# How does source resistance move the cubic null of a flat-transconductance HEMT?

**Question.** I model a fin-gated GaN HEMT by a transconductance that rises smoothly to a flat plateau. Its intrinsic small-signal current is $i=g_1v+g_2v^2+g_3v^3+\dots$, so the intrinsic cubic term vanishes at $g_3=0$. What happens to that null at the terminals when a linear resistance $R_s$ sits in the source lead? How does the answer scale with each parameter, and does the plateau protect me?

## Answer

The terminal cubic coefficient is

$$a_3=\frac{g_3(1+g_1R_s)-2R_sg_2^2}{(1+g_1R_s)^5},$$

and its null moves from $g_3=0$ to $g_3=2R_sg_2^2/(1+g_1R_s)$. In the plateau model below, the null moves towards lower gate bias. Far enough up the plateau, the direct $g_3$ term outweighs the feedback term for every finite $R_s$.

### Premises and derivation

The response is quasi-static, the gate current is zero, and the drain current depends on the intrinsic gate–source voltage alone. The $g_n$ are Taylor coefficients at the bias point: $g_1=I'$, $g_2=I''/2$, $g_3=I'''/6$. I take $g_1>0$ and $R_s>0$, and write $D=1+g_1R_s$.

The terminal signal is $u=v+R_si$, so

$$u=Dv+R_sg_2v^2+R_sg_3v^3+\dots$$

Insert $v=b_1u+b_2u^2+b_3u^3+\dots$ and match powers of $u$:

$$b_1=\frac1D,\qquad b_2=-\frac{R_sg_2}{D^3},\qquad b_3=\frac{2R_s^2g_2^2}{D^5}-\frac{R_sg_3}{D^4}.$$

Since $i=(u-v)/R_s$, the cubic coefficient of the current is $a_3=-b_3/R_s$, or

$$a_3=\frac{g_3}{D^4}-\frac{2R_sg_2^2}{D^5}.$$

The first term is the direct one. The second comes from feedback: the second-order current returns through $R_s$ and mixes with the linear signal in $g_2$.

### Dimensional analysis

The five quantities $a_3,g_1,g_2,g_3,R_s$ contain two independent dimensions, current and voltage. For $g_2\neq0$ they form three groups:

$$x=g_1R_s,\qquad \kappa=\frac{g_1g_3}{g_2^2},\qquad \frac{a_3g_1}{g_2^2}=\frac{\kappa(1+x)-2x}{(1+x)^5}.$$

The null is at $\kappa=2x/(1+x)$, or $x=\kappa/(2-\kappa)$. A finite positive $R_s$ can therefore cancel the cubic term if and only if $0<\kappa<2$.

### Each parameter, small and large

The other intrinsic coefficients are held fixed in each row. If a leading term vanishes, the correction takes its place.

| Limit | Leading term of $a_3$ | First correction |
|---|---|---|
| $R_s\to0$ | $g_3$ | $-(4g_1g_3+2g_2^2)R_s$ |
| $R_s\to\infty$ | $(g_1g_3-2g_2^2)/(g_1^5R_s^4)$ | $(10g_2^2-4g_1g_3)/(g_1^6R_s^5)$ |
| $g_1\to0$ | $g_3-2R_sg_2^2$ | $g_1R_s(10R_sg_2^2-4g_3)$ |
| $g_1\to\infty$ | $g_3/(g_1R_s)^4$ | $-(4g_3+2R_sg_2^2)/(g_1R_s)^5$ |
| $g_2\to0$ or $\lvert g_3\rvert\to\infty$ | $g_3/D^4$ | $-2R_sg_2^2/D^5$ |
| $\lvert g_2\rvert\to\infty$ or $g_3\to0$ | $-2R_sg_2^2/D^5$ | $g_3/D^4$ |

Three crossovers follow.

- **Weak to strong feedback.** The asymptotes $1$ and $x^{-4}$ of the factor $D^{-4}$ meet at $x=1$.
- **Direct to feedback term.** The two terms have equal magnitude at $g_2^2=\lvert g_3\rvert D/(2R_s)$. They cancel there if $g_3>0$ and add if $g_3<0$.
- **Displacement of the null.** The required $g_3$ is $2R_sg_2^2(1-x+\dots)$ for small $x$ and $(2g_2^2/g_1)(1-1/x+\dots)$ for large $x$. It grows linearly, then saturates, and the two leading forms meet at $x=1$.

At the old null, $g_3=0$, the remaining coefficient is proportional to $x/(1+x)^5$ at fixed $g_1,g_2$. Its derivative is proportional to $1-4x$, so the magnitude peaks at $x=1/4$. Both smaller and larger resistances reduce it.

### A plateau model

Let $V$ be the intrinsic gate–source bias and take

$$I'(V)=\frac{G\,s}{1+s},\qquad s=e^{(V-V_0)/w}.$$

The transconductance rises around $V_0$ over a width $w$ and flattens at $G$. Differentiation gives

$$g_2=\frac{G\,s}{2w(1+s)^2},\qquad g_3=\frac{G\,s(1-s)}{6w^2(1+s)^3},\qquad \kappa=\frac23(1-s).$$

The intrinsic null is at $s=1$, that is $V=V_0$. With $X=GR_s$ we have $x=Xs/(1+s)$, and the terminal condition $\kappa=2x/(1+x)$ becomes

$$(1+X)s^2+2Xs-1=0.$$

Its positive root is $s_0=1/(X+\sqrt{1+X+X^2})$, so the shift in intrinsic bias is

$$\Delta V=-w\ln\!\left(X+\sqrt{1+X+X^2}\right).$$

Its limits are

$$\Delta V=-w\left(\tfrac32X-\tfrac34X^2+\dots\right)\quad(X\ll1),$$

$$\Delta V=-w\left(\ln 2X+\tfrac1{4X}+\dots\right)\quad(X\gg1).$$

The shift is first linear in $R_s$, then logarithmic. The asymptotes $s_0=1$ and $s_0=1/(2X)$ meet at $X=1/2$. At $V=V_0$, where $g_1=G/2$, this is also the condition $x=1/4$ for the largest leftover cubic coefficient.

### Does the plateau protect you?

Above $V_0$, $g_3$ is negative and both terms have the same sign, so there is no null. The ratio of the feedback term to the direct term is

$$\rho=\frac{3x}{(s-1)(1+x)}.$$

Far up the plateau this tends to $\dfrac{3X}{1+X}e^{-(V-V_0)/w}$. The two terms are equal at

$$s_c=\frac{2X+\sqrt{1+X+4X^2}}{1+X}.$$

The feedback term dominates for $s_0<s<s_c$. This window has width $w\ln(s_c/s_0)$, which tends to $3Xw$ for small $X$ and $w\ln 8X$ for large $X$.

There is also a bound independent of resistance. Because $x/(1+x)<1$, we have $\rho<3/(s-1)$, so $\rho<1$ whenever $s\ge4$. The direct term therefore dominates for every finite $R_s$ once $V-V_0\ge w\ln4$.

### Numbers

Take a model device with assumed $G=$ 40 mS, assumed $w=$ 0.25 V and the assumed resistances in the table. These results belong to the model. The bound $w\ln4$ is 0.347 V, and the crossover $X=1/2$ lies at $R_s=$ 12.5 Ω.

The terminal bias follows from $V_{GS}=V+R_sI$ with $I=Gw\ln(1+s)$. The last column is taken on the plateau, at $V-V_0=$ 1 V.

| $R_s$ (Ω) | $X$ | $\Delta V$ (mV) | $V_{GS}-V_0$ at null (mV) | $a_3/g_3$ on plateau |
|---|---|---|---|---|
| 1 | 0.0400 | −14.7 | −8.06 | 0.859 |
| 5 | 0.200 | −68.2 | −39.9 | 0.493 |
| 25 | 1 | −251 | −173 | 0.0666 |
| 125 | 5 | −589 | −476 | 8.58 × 10⁻⁴ |

The two-term small-$X$ form gives −67.5 mV at 5 Ω. The two-term large-$X$ form gives −588 mV at 125 Ω.

Compared with the intrinsic $g_3$, the terminal coefficient $a_3$ crosses zero at a lower intrinsic bias for $R_s=$ 5 Ω, and at a still lower one for 25 Ω. The curves show the coefficient against $V-V_0$, with $G=$ 40 mS and $w=$ 0.25 V held fixed. Above $V_0$ all three are negative, and they return towards zero on the plateau without another null.

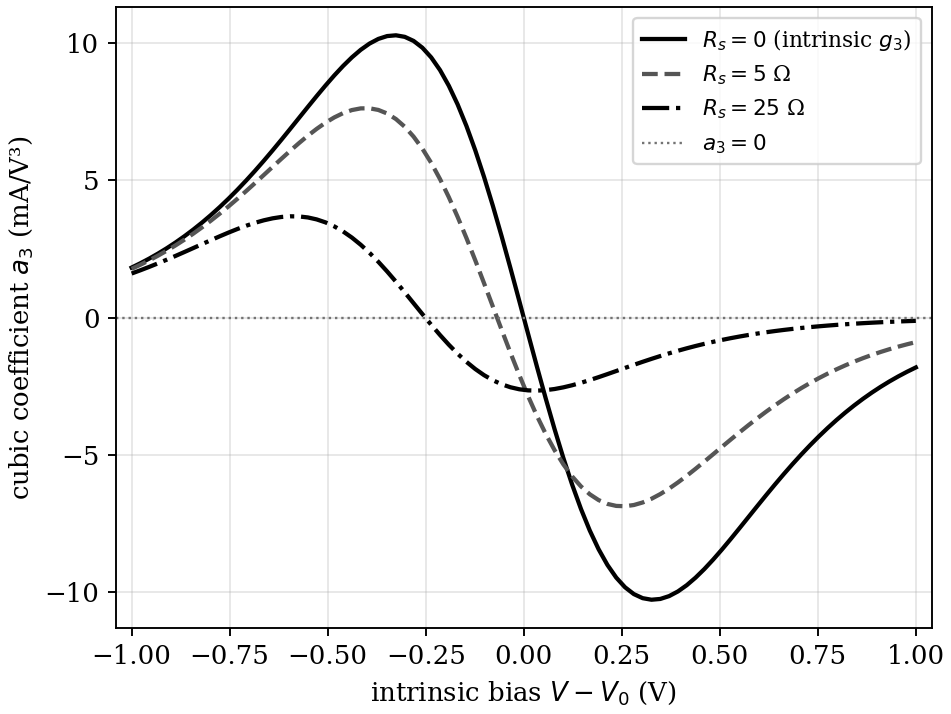

At 5 Ω the feedback-dominated window is 135 mV wide in intrinsic bias. On the plateau at the same resistance:

- $g_1=$ 39.3 mS, $g_2=$ 1.41 mA/V² and $g_3=$ −1.82 mA/V³;
- the terminal value is $a_3=$ −0.895 mA/V³;
- the feedback term is 0.919 % of the direct term.

So the plateau suppresses the mixing contribution through its small $g_2$, while $R_s$ reduces the direct cubic term by $D^{-4}$. If you bias at the null instead, place it at $V_0+\Delta V$ in intrinsic bias, or at the corresponding $V_{GS}$ in the table.